\section*{Thermal lineshape of a single-mode oxide defect: response to temperature, field, coupling and mass}

\subsection*{Model}

An electron passes from a channel state $i$ into a trap state $f$ in a gate oxide. Both states are nondegenerate and couple to one lattice coordinate $Q$, with the same mass $M$ and spring constant $K$:
\begin{equation}
U_i=\tfrac12KQ^2,\qquad U_f=\tfrac12K(Q-Q_0)^2-E .
\label{eq:pot}
\end{equation}
$E$ is the electronic energy given to the lattice on capture. The frequency, relaxation energy and Huang--Rhys factor are
\begin{equation}
\omega=\sqrt{K/M},\qquad E_R=\tfrac12KQ_0^2,\qquad
S=\frac{E_R}{\hbar\omega}=\frac{\sqrt{KM}\,Q_0^2}{2\hbar}.
\label{eq:par}
\end{equation}
The parabolas cross at a height $E_B=(E_R-E)^2/4E_R$ above the minimum of $U_i$.

Premises:
\begin{itemize}
\item Before each transition the mode is in equilibrium at temperature $T$, with occupation $n=1/(e^b-1)$, where $b=\hbar\omega/k_BT$.
\item The electronic matrix element $V$ is independent of $Q$ and weak enough for the golden rule.
\item $V$ keeps its value under all the changes considered.
\end{itemize}

Let $W_p$ be the thermally averaged Franck--Condon weight for a net release of $p$ quanta; $p<0$ means that the lattice supplies energy. The golden rule gives the rate $(2\pi/\hbar)|V|^2\sum_pW_p\,\delta(E-p\hbar\omega)$. We take as the model's capture rate its average over a window of width $\hbar\omega$ centred on $E=p\hbar\omega$:
\begin{equation}
\Gamma_p=\frac{2\pi|V|^2}{\hbar}\,\frac{W_p}{\hbar\omega}.
\label{eq:rate}
\end{equation}
Emission has the same $S$ and releases $-E$, so its rate is $\Gamma_{-p}$.

\subsection*{Question}

A polaron trap in HfO$_2$ is modelled with the assumed values $S=20$ and $\hbar\omega=40$ meV, and an assumed release of $p=8$ quanta. Thus $E_R=0.800$ eV and $E=0.320$ eV. The temperature is 300 K. All numbers below belong to this model, not to the material.

Does capture become faster or slower, and by what factor, under each of these separate changes?
\begin{enumerate}
\item[(a)] The temperature rises to 400 K, or falls to zero.
\item[(b)] The oxide field changes by 0.080 V/nm, in the direction that lowers the trap level.
\item[(c)] $Q_0^2$ is multiplied by 1.25.
\item[(d)] $M$ is multiplied by 1.5625.
\item[(e)] $K$ is multiplied by 0.64.
\end{enumerate}

\subsection*{The lineshape}

Let $a^\dagger$ create a quantum of $U_i$, with number states $|m\rangle$, and let $D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a)$. The vibrational states of $U_f$ are $D(\sqrt S)|m\rangle$. The squared overlaps do not depend on the sign of the displacement, so
\begin{equation}
W_p=\sum_{m\ge\max(0,-p)}(1-e^{-b})\,e^{-mb}\,\bigl|\langle m+p|D(\sqrt S)|m\rangle\bigr|^2 .
\label{eq:def}
\end{equation}
Form $G(z)=\sum_pW_pz^p$ with $z=e^{i\theta}$. With $N=a^\dagger a$ we have $z^ND(\alpha)z^{-N}=D(\alpha z)$. Completeness and the product rule for displacement operators then give
\begin{equation}
G=\bigl\langle D(-\sqrt S)\,D(z\sqrt S)\bigr\rangle
=e^{iS\sin\theta}\,\bigl\langle D\bigl((z-1)\sqrt S\bigr)\bigr\rangle .
\end{equation}
For a thermal oscillator, Bloch's identity reads $\langle D(\alpha)\rangle=\exp[-|\alpha|^2(n+\tfrac12)]$. Since $|z-1|^2=2(1-\cos\theta)$,
\begin{equation}
G(z)=\exp\bigl[A(z-1)+B(z^{-1}-1)\bigr],\qquad A=S(n+1),\quad B=Sn .
\label{eq:G}
\end{equation}
So $p$ is distributed as the difference of two independent Poisson counts, with means $A$ (quanta created) and $B$ (quanta absorbed). For $p\ge0$ the coefficient of $z^p$ is
\begin{equation}
W_p=e^{-(A+B)}\sum_{j=0}^\infty\frac{A^{j+p}B^j}{(j+p)!\,j!};
\label{eq:series}
\end{equation}
for $p<0$, exchange $A$ and $B$ and use $|p|$. The sum is the power series of the modified Bessel function $I_{|p|}$, whence
\begin{equation}
\boxed{W_p=e^{-S(2n+1)}\left(\frac{n+1}{n}\right)^{p/2}I_{|p|}\!\left(2S\sqrt{n(n+1)}\right)}
\label{eq:W}
\end{equation}
Three properties follow.
\begin{itemize}
\item $G(1)=1$: the weights sum to one, so a change of parameter redistributes weight among the lines.
\item From $\ln G(e^s)$, the $j$th cumulant of $p$ is $A+(-1)^jB$. The mean is $S$ and the variance is $S(2n+1)$.
\item Since $(n+1)/n=e^b$, capture and emission obey detailed balance:
\end{itemize}
\begin{equation}
\Gamma_{-p}=\Gamma_p\,e^{-pb}=\Gamma_p\,e^{-E/k_BT}.
\label{eq:db}
\end{equation}
In the reference state $n=0.270$ and $W_p=0.00638$.

\subsection*{A rule for reasoning}

On the energy axis the line has its centre at $E_R$ and a width $\sigma$ given by
\begin{equation}
\sigma^2=(\hbar\omega)^2S(2n+1)=E_R\,\hbar\omega\coth(b/2).
\label{eq:sigma}
\end{equation}
To predict, replace $W_p/\hbar\omega$ by the Gaussian of the same centre and width:
\begin{equation}
g=\frac{e^{-u^2/2}}{\sqrt{2\pi}\,\sigma},\qquad u=\frac{E-E_R}{\sigma}.
\end{equation}
Its differential has a width term and a shift term:
\begin{equation}
\delta\ln g=(u^2-1)\,\delta\ln\sigma+\frac{u}{\sigma}\,(\delta E_R-\delta E).
\label{eq:rule}
\end{equation}
Broadening raises the wings, $|u|>1$, and lowers the core. Bringing $E$ and $E_R$ together at fixed width raises the rate. Equations \eqref{eq:par} and \eqref{eq:sigma} give $\delta E_R=E_R(\delta\ln K+2\,\delta\ln Q_0)$ and
\begin{equation}
\delta\ln\sigma=\frac{\eta}{2}\,\delta\ln T+\delta\ln Q_0-\frac{1-\eta}{4}\,\delta\ln M+\frac{3-\eta}{4}\,\delta\ln K,
\label{eq:width}
\end{equation}
where $\eta=b/\sinh b$ lies between 0 and 1.

The reference state has $\sigma=222$ meV, $\eta=0.690$ and $u=-2.16$: it lies in the low-energy wing. With primes for values after a change, the predicted and the calculated factors on the capture rate are
\begin{equation}
\rho_G=\frac{\sigma}{\sigma'}\,e^{(u^2-u'^2)/2},\qquad
\rho=\frac{\omega}{\omega'}\,\frac{W'_{p'}}{W_p},
\label{eq:ratio}
\end{equation}
with both weights in $\rho$ taken from \eqref{eq:W}.

\subsection*{(a) Temperature}

\emph{Reasoning.} Heating leaves the centre in place and widens the line, to $\sigma'=247$ meV at 400 K. The reference trap lies in the wing and captures faster: $\rho_G=1.41$. A trap at the centre, $p=S$, captures more slowly: $\rho_G=\sigma/\sigma'=0.898$.

\emph{Calculation.} With $n'=0.456$, the factors are $\rho=1.50$ in the wing and $\rho=0.898$ at the centre. By \eqref{eq:db}, emission from the reference trap speeds up by the larger factor 33.0.

The sign for a small change follows without the Gaussian. From \eqref{eq:G}, $\partial G/\partial n=S(z+z^{-1}-2)G$, so
\begin{equation}
\frac{\partial W_p}{\partial n}=S\,(W_{p-1}+W_{p+1}-2W_p).
\label{eq:diff}
\end{equation}
Heating diffuses weight along $p$, and a line gains where the second difference is positive. At 300 K this difference turns negative between $p=14$ and $15$, and positive again between $p=25$ and $26$. The rule $|u|=1$ puts the two changes of sign at 14.4 and 25.6.

With $dn/dT=n(n+1)\hbar\omega/k_BT^2$, the apparent activation energy of capture is
\begin{equation}
E_a\equiv k_BT^2\frac{\partial\ln\Gamma_p}{\partial T}
=\hbar\omega\,S\,n(n+1)\,\frac{W_{p-1}+W_{p+1}-2W_p}{W_p}.
\end{equation}
For the reference trap $E_a=39.9$ meV, below the crossing height $E_B=72$ meV.

\emph{Cooling.} As $T\to0$ the width falls to the zero-point value $\hbar\omega\sqrt S$. Capture should slow down and level off, with $\rho_G=0.351$. In \eqref{eq:series}, $B\to0$ leaves the term $j=0$:
\begin{equation}
W_p\to e^{-S}S^p/p!\qquad(p\ge0).
\label{eq:zero}
\end{equation}
This gives $\rho=0.205$, a stronger drop than predicted. Capture keeps a finite rate and $E_a\to0$, while emission vanishes by \eqref{eq:db}.

The release $p$ is varied in the figure at fixed $S=20$ and $\hbar\omega=40$ meV, with the exact weights $W_p$ at 400 K, 300 K and zero temperature drawn as smooth curves through the integer values of $p$. Heating lowers the core of the line and raises both wings, including the one that holds the reference trap at $p=8$. The Gaussian $\hbar\omega\,g$, shown for the two lower temperatures, lies only slightly above that trap's exact weight at 300 K but well above it at $T=0$, which is why the rule underestimates the drop on cooling.

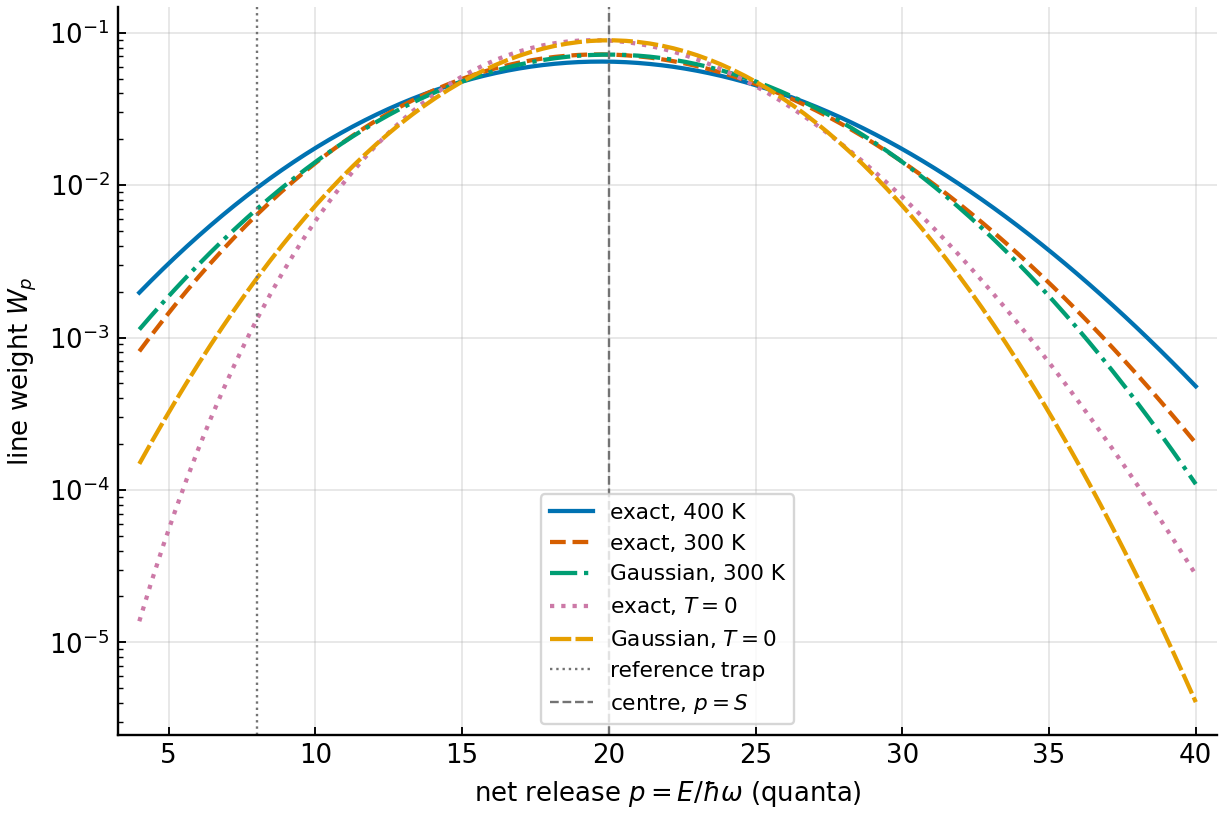

\subsection*{(b) Oxide field}

Place the trap at an assumed depth $d=1$ nm in a uniform field, and hold the channel level and the mode fixed. With $q$ the elementary charge, the field step $\Delta F$ raises $E$ by $\Delta E=q\,d\,\Delta F=80$ meV, that is, by 2 quanta.

\emph{Reasoning.} The line is unchanged and $E$ moves along it. For $E<E_R$ it moves towards the centre, so capture speeds up: $\rho_G=2.04$. The logarithmic slope of capture is $-u/\sigma=9.74$ eV$^{-1}$. This is less than $1/k_BT=38.7$ eV$^{-1}$, so by \eqref{eq:db} emission slows down.

A trap with $p=32$ lies equally far from the centre on the other side. The same step carries it away from the centre, and its capture slows down: $\rho_G=0.430$.

\emph{Calculation.} For the reference trap $\rho=2.19$, and emission is multiplied by $\rho\,e^{-\Delta E/k_BT}=0.0991$. For the trap beyond the centre $\rho=0.469$. In both cases the ratio of capture to emission grows by the same factor, $e^{\Delta E/k_BT}=22.1$.

\subsection*{(c) Larger displacement}

At fixed $K$ and $M$, both $\omega$ and $p$ stay fixed, while $S'=25$ and $E_R'=1$ eV.

\emph{Reasoning.} Two effects compete: the line widens, and its centre recedes from $E$. Per unit of $\ln Q_0$, the width term of \eqref{eq:rule} is $u^2-1=3.67$ and the shift term is $2uE_R/\sigma=-15.6$. The shift wins and capture slows down: $\rho_G=0.217$.

\emph{Calculation.} Equation \eqref{eq:W} gives $\rho=0.187$. For small changes use $S\,\partial G/\partial S=(Az+Bz^{-1}-A-B)G$, which gives
\begin{equation}
\frac{\partial\ln W_p}{\partial\ln S}=\frac{AW_{p-1}+BW_{p+1}}{W_p}-S(2n+1).
\end{equation}
The reference value is −6.49. Since $S\propto Q_0^2$, the rate varies locally as a power of $Q_0$ with exponent −13.0; the two Gaussian terms add up to −11.9.

\subsection*{(d) Heavier mode}

The potentials \eqref{eq:pot} do not contain $M$, so $E$, $E_R$ and $E_B$ stay fixed. The quantum shrinks to $\hbar\omega'=32$ meV, and therefore $S'=25$ and $p'=10$.

\emph{Reasoning.} There is no shift term. By \eqref{eq:width} the line narrows, with the coefficient $(1-\eta)/4=0.0775$, to $\sigma'=216$ meV. The wing drops a little: $\rho_G=0.895$.

\emph{Calculation.} The weight of the single line is multiplied by 0.729. The lines also lie closer together, which supplies the factor $\omega/\omega'=1.25$ in \eqref{eq:ratio}. Together they give $\rho=0.911$. Changes (c) and (d) lead to the same $S'$, yet (c) slows capture far more, because it moves the centre.

At zero temperature $\eta=0$, and the width responds more strongly to the mass. Using \eqref{eq:zero} for both masses, the same change multiplies the rate by 0.349.

\emph{Limit.} Let $M\to\infty$ at fixed $T>0$. The cumulants of the released energy are $E_R(\hbar\omega)^{j-1}$ for odd $j$ and $E_R(\hbar\omega)^{j-1}\coth(b/2)$ for even $j$. Those with $j\ge3$ vanish, and $\sigma^2\to2E_Rk_BT$. The line becomes the Gaussian
\begin{equation}
\frac{W_p}{\hbar\omega}\to\frac{e^{-E_B/k_BT}}{\sqrt{4\pi E_Rk_BT}} .
\end{equation}
At 300 K this classical rate is 0.759 times the reference rate.

\subsection*{(e) Softer spring}

At fixed $M$ and $Q_0$ the quantum again shrinks to $\hbar\omega'=32$ meV, so $p'=10$. Now, however, $S'=16$ and $E_R'=0.512$ eV.

\emph{Reasoning.} The line narrows, and its centre approaches $E$. Per unit of $\ln K$, the width term is $(u^2-1)(3-\eta)/4=2.12$ and the shift term is $uE_R/\sigma=-7.79$. Their sum is negative and $K$ falls, so capture speeds up. With $u'=-1.11$, the prediction is $\rho_G=7.17$.

\emph{Calculation.} Equation \eqref{eq:W} gives $\rho=8.06$. Changes (d) and (e) lower the phonon energy by the same amount and move the rate in opposite directions. The sign of the response to $\hbar\omega$ therefore depends on what is held fixed.

\subsection*{Answers}

\begin{center}
\begin{tabular}{llcc}
\hline
Change & Effect on the line & $\rho_G$ & $\rho$\\
\hline
(a) heating & wider, $E$ in the wing & 1.41 & 1.50\\
(a) heating, $p=S$ & wider, $E$ at the centre & 0.898 & 0.898\\
(a) cooling to zero & narrower & 0.351 & 0.205\\
(b) field step & $E$ nears the centre & 2.04 & 2.19\\
(b) field step, $p=32$ & $E$ leaves the centre & 0.430 & 0.469\\
(c) larger $Q_0$ & centre recedes, wider & 0.217 & 0.187\\
(d) larger $M$ & narrower & 0.895 & 0.911\\
(e) smaller $K$ & centre approaches, narrower & 7.17 & 8.06\\
\hline
\end{tabular}
\end{center}

The Gaussian rule gives the right sign in every row. In the rows at nonzero temperature it gives the factor to within a fifth.

For one electron shared between the two states, the trap occupation $P$ obeys $\dot P=\Gamma_p(1-P)-\Gamma_{-p}P$. By \eqref{eq:db}, its final value and time constant are
\begin{equation}
P_\infty=\frac{1}{1+e^{-E/k_BT}},\qquad
\tau=\frac{1}{\Gamma_p\,(1+e^{-E/k_BT})}.
\end{equation}
Temperature and field change $E/k_BT$ and hence the final occupation: heating lowers it, and the field step raises it. Changes (c), (d) and (e) leave $P_\infty$ as it was and multiply the charging time by $1/\rho$, that is, by 5.36, 1.10 and 0.124.